The Stewart-Pyatt ionisation potential depression

1. The quantity to be found

An isolated ion of charge (z − 1)e needs an energy I to give up an electron and become an ion of charge ze. In a plasma the ion repels other ions and attracts free electrons, so it sits in a cloud of net negative charge. The cloud raises the potential energy of a bound electron, and the energy needed to remove that electron falls to I − ΔI. The quantity ΔI is the ionisation potential depression. We find it by solving Poisson's equation for the cloud in an inner and an outer region, joining the two solutions, and reading off the potential that the cloud produces at the centre.

SI units are used. The elementary charge e is positive, k is Boltzmann's constant and T is the temperature. The strength of the Coulomb interaction is abbreviated as

q² = e²/(4πε₀) = 1.440 eV nm.   (1)

Throughout, z is the charge number after ionisation, so z = 1 for the ionisation of a neutral atom. The ion of charge ze is called the central ion. The distance from it is r, and the electrostatic potential φ is zero far away.

The surrounding plasma contains ions of charge numbers z_j with mean number densities n_j. Their total density is n_i = Σ n_j, and angle brackets denote averages over them: ⟨z⟩ = Σ n_j z_j/n_i and ⟨z²⟩ = Σ n_j z_j²/n_i. The mean density n_e of free electrons follows from neutrality, and two further abbreviations describe the mixture:

n_e = n_i⟨z⟩,   z* = ⟨z²⟩/⟨z⟩,   s = z* + 1.   (2)

With these definitions Σ n_j z_j = n_e and Σ n_j z_j² = n_e z*.

2. Premises

P1. The plasma is neutral on average and in equilibrium at one temperature T. Its ions and free electrons obey Maxwell-Boltzmann statistics. It is large enough that the central ion leaves the mean densities unchanged.

P2. The central ion, together with the electrons that stay bound to it, is a point charge ze at r = 0. The cloud is a continuous, spherically symmetric charge density ρ(r), which responds to the mean potential φ(r).

P3. Outside a radius r₁, in the region called the tail, each species follows its Boltzmann factor expanded to first order in φ.

P4. Inside r₁, in the region called the core, the other ions are excluded by the repulsion of the central ion, and the free electrons are held at their mean density n_e.

P5. The net charge density is continuous at r₁, with no sheet of charge there. This condition will fix r₁.

P6. The electron to be removed is counted neither in the central ion nor in the cloud. It moves in the field of both, with the cloud held fixed. Its energy shift is taken to first order in the potential of the cloud, in the limit of an orbital small compared with the cloud.

Premises P3 to P5 define the cloud of the Stewart-Pyatt model. Premise P6 turns the potential of that cloud into an ionisation energy.

3. Poisson's equation and its two lengths

For a spherically symmetric potential, Poisson's equation at r > 0 reads

(1/r) d²(rφ)/dr² = −ρ/ε₀.   (3)

Measure the potential in units of the thermal voltage kT/e by writing y = eφ/kT. An ion of type j then has the potential energy z_j y kT, and an electron has −y kT. Their Boltzmann factors are exp(−z_j y) and exp(y). By P3 these become 1 − z_j y and 1 + y, so the charge density in the tail is

ρ = e[Σ n_j z_j(1 − z_j y) − n_e(1 + y)] = −e n_e s y.   (4)

The terms without y cancel by neutrality. Of the factor s = z* + 1, the part z* comes from ions pushed away and the part 1 from electrons drawn in. In the core, P4 gives

ρ = −e n_e.   (5)

Insert (4) into (3) and multiply by e/kT. The right side becomes y times e²n_e s/(ε₀kT), a coefficient with the dimension of an inverse length squared. It defines the Debye length λ_D, which here includes screening by both ions and electrons:

λ_D² = ε₀kT/(e²n_e s) = kT/(4πq²n_e s).   (6)

With the scaled radius x = r/λ_D and x₁ = r₁/λ_D, both regions obey one equation,

(1/x) d²(xy)/dx² = S,   (7)

where the source S = −ρ/(e n_e s) is the scaled density of negative charge. By (4) and (5), S = 1/s for x < x₁ and S = y for x > x₁.

Two boundary conditions go with (7). Far away, y tends to zero. Close to the centre the point charge dominates, so rφ tends to ze/(4πε₀). In scaled form, xy tends to

K = z q²/(λ_D kT).   (8)

The number K is the Coulomb energy of the charges ze and e one Debye length apart, in units of kT.

The second length is the ion-sphere radius a. It is the radius of a sphere that holds z electrons at the mean density:

(4π/3) a³ n_e = z.   (9)

Call the ratio of the two lengths A = a/λ_D. From (9), A³ = 3z/(4πn_e λ_D³). From (6), 1/(4πn_e λ_D²) = s q²/kT. Substituting the second relation into the first and using (8) gives

A³ = 3 s z q²/(λ_D kT) = 3sK.   (10)

Weak coupling will mean A ≪ 1 and strong coupling A ≫ 1. At fixed z and z*, a varies as n_e^(−1/3) and λ_D as (T/n_e)^(1/2). Hence A varies as n_e^(1/6) T^(−1/2), and the coupling grows on compression or cooling.

4. The solution in each region

Put u = xy and let a prime denote d/dx. Equation (7) becomes u″ = xS.

In the core, u″ = x/s. Integrating twice gives x³/(6s) plus a linear function of x. The boundary condition (8) sets the constant term to K. The coefficient of x is still unknown, and we call it −J:

u = K − Jx + x³/(6s).   (11)

Dividing by x gives the potential in the core:

y = K/x − J + x²/(6s).   (12)

The first term is the bare potential of the central ion. The other two are therefore the potential of the cloud, and at x = 0 they reduce to −J. The cloud thus produces the potential −J kT/e at the centre, and J is the number we need.

In the tail, u″ = u, with the solutions exp(x) and exp(−x). The growing one is excluded because y must vanish far away. With u₁ for the value of u at the edge of the core,

u = u₁ exp[−(x − x₁)].   (13)

This is the Debye tail, a Coulomb potential multiplied by a decaying exponential. Its slope at x₁ is u′ = −u₁.

5. Joining core and tail

There are three unknowns, u₁, J and x₁, and three conditions to fix them. The charge density is continuous by P5. Since there is no sheet of charge, Gauss's law makes the field continuous. Since the field is finite at r₁, the potential is continuous too. The last two conditions mean that u′ and u are continuous at x₁.

Charge density. Equating (4) and (5) at x₁ gives

y(x₁) = 1/s,   so that   u₁ = x₁/s.   (14)

The core therefore ends where the potential has dropped to 1/s of the thermal voltage.

Slope. From (11), u′ = −J + x₁²/(2s) on the inner side. From (13) and (14), u′ = −x₁/s on the outer side. Equating them and completing the square gives

J = (x₁² + 2x₁)/(2s) = [(1 + x₁)² − 1]/(2s).   (15)

Value. Setting (11) equal to u₁ at x₁ gives K − Jx₁ + x₁³/(6s) = x₁/s. Solve for K and insert (15):

K = x₁/s + (x₁³ + 2x₁²)/(2s) − x₁³/(6s).

Over the common denominator 3s, the numerator is a cube less one:

K = (x₁³ + 3x₁² + 3x₁)/(3s) = [(1 + x₁)³ − 1]/(3s).   (16)

The right side rises steadily from zero to infinity as x₁ does, so each positive K has one positive x₁. It is

x₁ = (1 + 3sK)^(1/3) − 1.   (17)

By (10), the same statement in ordinary lengths is r₁ = (a³ + λ_D³)^(1/3) − λ_D. Because (a + λ_D)³ exceeds a³ + λ_D³, the core lies inside the ion sphere: r₁ < a.

Inserting (17) into (15) removes the core radius and leaves

J = [(1 + 3sK)^(2/3) − 1]/(2s).   (18)

6. The charge and the central potential of the cloud

The source is now known everywhere. It is S = 1/s in the core and S = (x₁/(sx)) exp[−(x − x₁)] in the tail. Two integrals over it show what each region contributes.

The first is the total charge. A shell of thickness dx carries the charge 4πr²ρ dr = −4πe n_e s λ_D³ S x² dx. By (6) and (8), 4πn_e s λ_D³ = z/K, so the shell charge is −(ze/K) S x² dx. Integrating over the core and then over the tail gives

∫ S x² dx = x₁³/(3s) + x₁(x₁ + 1)/s = K,   (19)

where the last step is (16). The cloud therefore carries the charge −ze and neutralises the central ion. The core holds the fraction x₁³/(3sK) = (r₁/a)³ of this charge, and the tail holds the rest.

The second is the potential at the centre. By Coulomb's law each shell contributes its charge divided by 4πε₀r. In units of kT/e, and with (8), this contribution is −S x dx. The sum over all shells is the negative of

∫ S x dx = x₁²/(2s) + x₁/s = J,   (20)

in agreement with (15). The first term belongs to the core and the second to the tail, so the core supplies the fraction x₁/(x₁ + 2) of the central potential. The two regions contribute equally when the core radius is two Debye lengths.

7. From the potential to the ionisation energy

Write the scaled potential as y = K/x − w, so that −w is the part due to the cloud. The potential energy of the electron of P6 is then

U = −eφ = −z q²/r + kT w.   (21)

The first term is what the electron would feel in the isolated ion, and the second is the perturbation. Both vanish at infinity. The threshold for escape therefore stays at zero energy, and any change in the ionisation energy comes from a shift of the bound level.

To find that shift we need w at all radii. The term K/x solves Laplace's equation for x > 0, so (7) gives (x²w′)′ = −x²S. By (12), w = J − x²/(6s) in the core, so w starts from the value J with zero slope. One integration yields

w′(x) = −(1/x²) ∫₀ˣ S(t) t² dt.

In the core S equals 1/s, and in the tail it is positive and smaller than 1/s. The integral thus lies between 0 and x³/(3s), which puts w′ between −x/(3s) and 0. A second integration, starting from w(0) = J, gives at every radius

J − x²/(6s) ≤ w ≤ J.   (22)

In first-order perturbation theory a level shifts by the average of the perturbation over the unperturbed orbital. Call this shift δE, and let r_rms be the root-mean-square radius of the orbital. By (6) and (9),

kT x²/(6s) = (2π/3) q² n_e r² = z q² r²/(2a³).

Multiplying (22) by kT and averaging over the orbital therefore gives

kT J − z q² r_rms²/(2a³) ≤ δE ≤ kT J.   (23)

In the small-orbital limit of P6 the two bounds meet, and δE = kT J. The level moves from −I to −I + kT J while the threshold stays at zero, so ΔI = kT J. With (18) and s = z* + 1, this is the Stewart-Pyatt formula:

ΔI = kT {[1 + 3(z* + 1)K]^(2/3) − 1}/[2(z* + 1)],   K = z q²/(λ_D kT).   (24)

It holds under premises P1 to P6 for any positive K. For an orbital of finite size, (23) shows that the first-order shift falls short of (24) by at most z q² r_rms²/(2a³).

Equation (10) can be rearranged to kT/s = 3z q²/(λ_D A³) = 3z q²/(aA²). This gives two further forms of the result:

ΔI = (z q²/λ_D) · 3[(1 + A³)^(2/3) − 1]/(2A³),   (25)

ΔI = (3z q²/(2a)) · [(1 + A³)^(2/3) − 1]/A².   (26)

Each is a Coulomb energy multiplied by a function of the length ratio A.

The depression enters the ionisation balance through the Saha equation. For ideal gases of ions and non-degenerate electrons, the densities n(z) and n(z − 1) of neighbouring charge states obey

n(z) n_e/n(z − 1) = [2G(z)/G(z − 1)] Λ⁻³ exp(−I/kT).   (27)

Here G is the internal partition function of an ion, counted from its ground state, and the factor 2 counts the electron's spin states. The length Λ = h/(2πm_e kT)^(1/2) is the thermal wavelength of an electron of mass m_e, with h Planck's constant. Take as a further premise that the plasma enters (27) by replacing I with I − ΔI, with the functions G unchanged. At given n_e and T, the ratio n(z)/n(z − 1) is then multiplied by exp(ΔI/kT) = exp(J), in favour of the higher charge state.

8. Weak and strong coupling

Weak coupling. For A < 1 the binomial series gives (1 + A³)^(2/3) = 1 + (2/3)A³ − (1/9)A⁶ + …, and (25) becomes

ΔI = ΔI_D (1 − A³/6 + …),   ΔI_D = z q²/λ_D.   (28)

The leading term ΔI_D is the Debye-Hückel depression. In this limit (17) gives x₁ ≈ A³/3, so the core shrinks to a vanishing fraction of the Debye length and the tail supplies the potential.

The same limit follows from a free-energy argument, which also shows why the charge after ionisation appears. With the tail filling all space, a charge ξe of either sign has the potential ξe exp(−r/λ_D)/(4πε₀r). Subtracting the bare potential and letting r tend to zero leaves −ξe/(4πε₀λ_D) as the potential of its cloud. Now build the charge up reversibly from zero at fixed temperature. Each step e dξ costs the work −ξ q² dξ/λ_D against the cloud, so the cloud contributes −ξ²q²/(2λ_D) to the free energy.

Ionisation removes a particle with ξ = z − 1 and creates two, with ξ = z and ξ = −1. The cloud part of the free energy changes by

−[z² + 1 − (z − 1)²] q²/(2λ_D) = −z q²/λ_D.

The cost of ionisation is lowered by ΔI_D, as in (28).

Strong coupling. For A > 1, take the factor A² out of the bracket: (1 + A³)^(2/3) = A²(1 + A⁻³)^(2/3) = A² + (2/3)A⁻¹ − …. Equation (26) becomes

ΔI = ΔI_S (1 − A⁻² + (2/3)A⁻³ − …),   ΔI_S = 3z q²/(2a).   (29)

The leading term ΔI_S is the ion-sphere depression. In this limit r₁/a tends to 1, and by Section 6 the core holds the whole screening charge. The cloud is then a uniform sphere of radius a and charge −ze. Summing its shells by Coulomb's law gives the central potential −e n_e a²/(2ε₀). By (9) this equals −3ze/(8πε₀a), and multiplying by the electron's charge −e reproduces ΔI_S. The temperature has dropped out, because the radius a is set by z and n_e.

9. Between the limits

The behaviour at intermediate coupling follows from the logarithmic slope p = d ln J/d ln K at fixed s. Equations (15) and (16) give dJ/dx₁ = (1 + x₁)/s and dK/dx₁ = (1 + x₁)²/s, so dJ/dK = 1/(1 + x₁). Multiplying by K/J gives

p = 2(x₁² + 3x₁ + 3)/[3(x₁ + 1)(x₁ + 2)].

The bracket in the numerator exceeds the product (x₁ + 1)(x₁ + 2) by 1. Therefore

p = (2/3)(1 + θ),   θ = 1/[(x₁ + 1)(x₁ + 2)].   (30)

As the coupling grows, θ falls from 1/2 to 0 and p falls from 1 to 2/3.

The ratio ΔI/ΔI_D equals J/K. Since p < 1, it decreases steadily from its weak-coupling value of 1. The ratio ΔI/ΔI_S is proportional to J/K^(2/3). Since p > 2/3, it increases steadily towards its strong-coupling value of 1. The depression (24) is therefore smaller than both limiting expressions at every finite coupling.

The full depression is compared with its two limiting expressions in the figure, which shows ΔI/ΔI_D and ΔI/ΔI_S against A; by (25) and (26), these ratios depend on no other parameter. The Debye-Hückel ratio approaches 1 at weak coupling and the ion-sphere ratio does so at strong coupling, while each falls towards zero in the opposite limit. Where the curves cross, both expressions overestimate the depression appreciably.

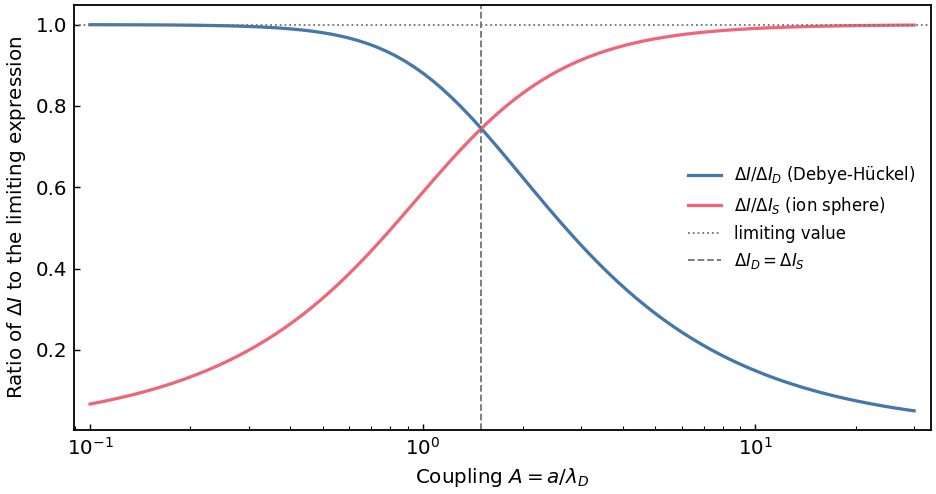

The two limiting expressions are equal at A = 3/2. Below that value ΔI_D is the smaller, and above it ΔI_S is the smaller. By the two trends just found, the ratio of ΔI to the smaller expression is least at the crossing, where it is 0.744. Equations (17), (25) and (26) give the following values.

A       x₁       ΔI/ΔI_D    ΔI/ΔI_S
1/2     0.040    0.980      0.327
1       0.260    0.881      0.587
3/2     0.636    0.744      0.744
3       2.037    0.457      0.913
10      9.003    0.149      0.991

The slope p also gives the sensitivity to the plasma conditions. At fixed z and z*, (6) and (8) make K proportional to n_e^(1/2) T^(−3/2). With ΔI = kT J, it follows that

∂ ln ΔI/∂ ln n_e = p/2 = (1 + θ)/3,   ∂ ln ΔI/∂ ln T = 1 − 3p/2 = −θ.   (31)

At a fixed mixture of charge states, compression deepens the depression and heating reduces it.

10. Illustration: magnesium at solid density and 150 eV

Consider a model magnesium plasma at kT = 150 eV, that is, T = 1.74 × 10⁶ K. Its ion density is an assumed round value standing for solid density, n_i = 4.3 × 10²² cm⁻³. Its charge distribution is also assumed: the ions Mg⁸⁺, Mg⁹⁺ and Mg¹⁰⁺ make up the fractions 0.3, 0.4 and 0.3. The results below belong to this model. We ask for the depression of the step Mg⁹⁺ → Mg¹⁰⁺ + e⁻, for which z = 10.

The mixture. The averages are ⟨z⟩ = 9.00 and ⟨z²⟩ = 81.6. Equation (2) gives z* = 9.07, s = 10.07 and n_e = 3.87 × 10²³ cm⁻³. The Boltzmann occupation of the lowest free-electron state is n_eΛ³/2 = 0.035. This is small compared with 1, as the statistics of P1 require.

The lengths. Equations (6) and (9) give λ_D = 0.0461 nm and a = 0.183 nm. Their ratio is A = 3.98, on the strong-coupling side of the crossing at 3/2. Equation (8) gives K = 2.08, so 3sK = A³ = 62.8.

The cloud. By (17) the core ends at x₁ = 3.00, or r₁ = 0.138 nm. It holds 43% of the screening charge and supplies 60% of the central potential.

The depression. Equation (18) gives J = 0.744, and (24) gives

ΔI = 111.6 eV.

The Debye-Hückel expression gives ΔI_D = 312.2 eV, which is 2.8 times this value. The ion-sphere expression gives ΔI_S = 117.8 eV, which is 5.6% above it. Both lie above ΔI, as Section 9 requires. By (31), the logarithmic sensitivity of ΔI is 0.35 for the density and −0.050 for the temperature.

The size of the orbital. To evaluate the bound (23), assume that the electron occupies a hydrogen-like 2s orbital in the field of the charge ze. In the variable t = zr/a_B, where a_B is the Bohr radius, its radial probability density is t²(2 − t)² exp(−t)/8. The mean of t² over this density is (4·4! − 4·5! + 6!)/8 = 42. Hence r_rms = √42 a_B/z = 0.0343 nm. The first-order shift of this orbital falls short of (24) by at most 1.4 eV, or 1.2% of ΔI.

In this model plasma, then, removing an electron from Mg⁹⁺ takes 112 eV less than it does in the isolated ion. By (27), at the given electron density and temperature, this lowering multiplies the equilibrium ratio of Mg¹⁰⁺ to Mg⁹⁺ by exp(J) = 2.10.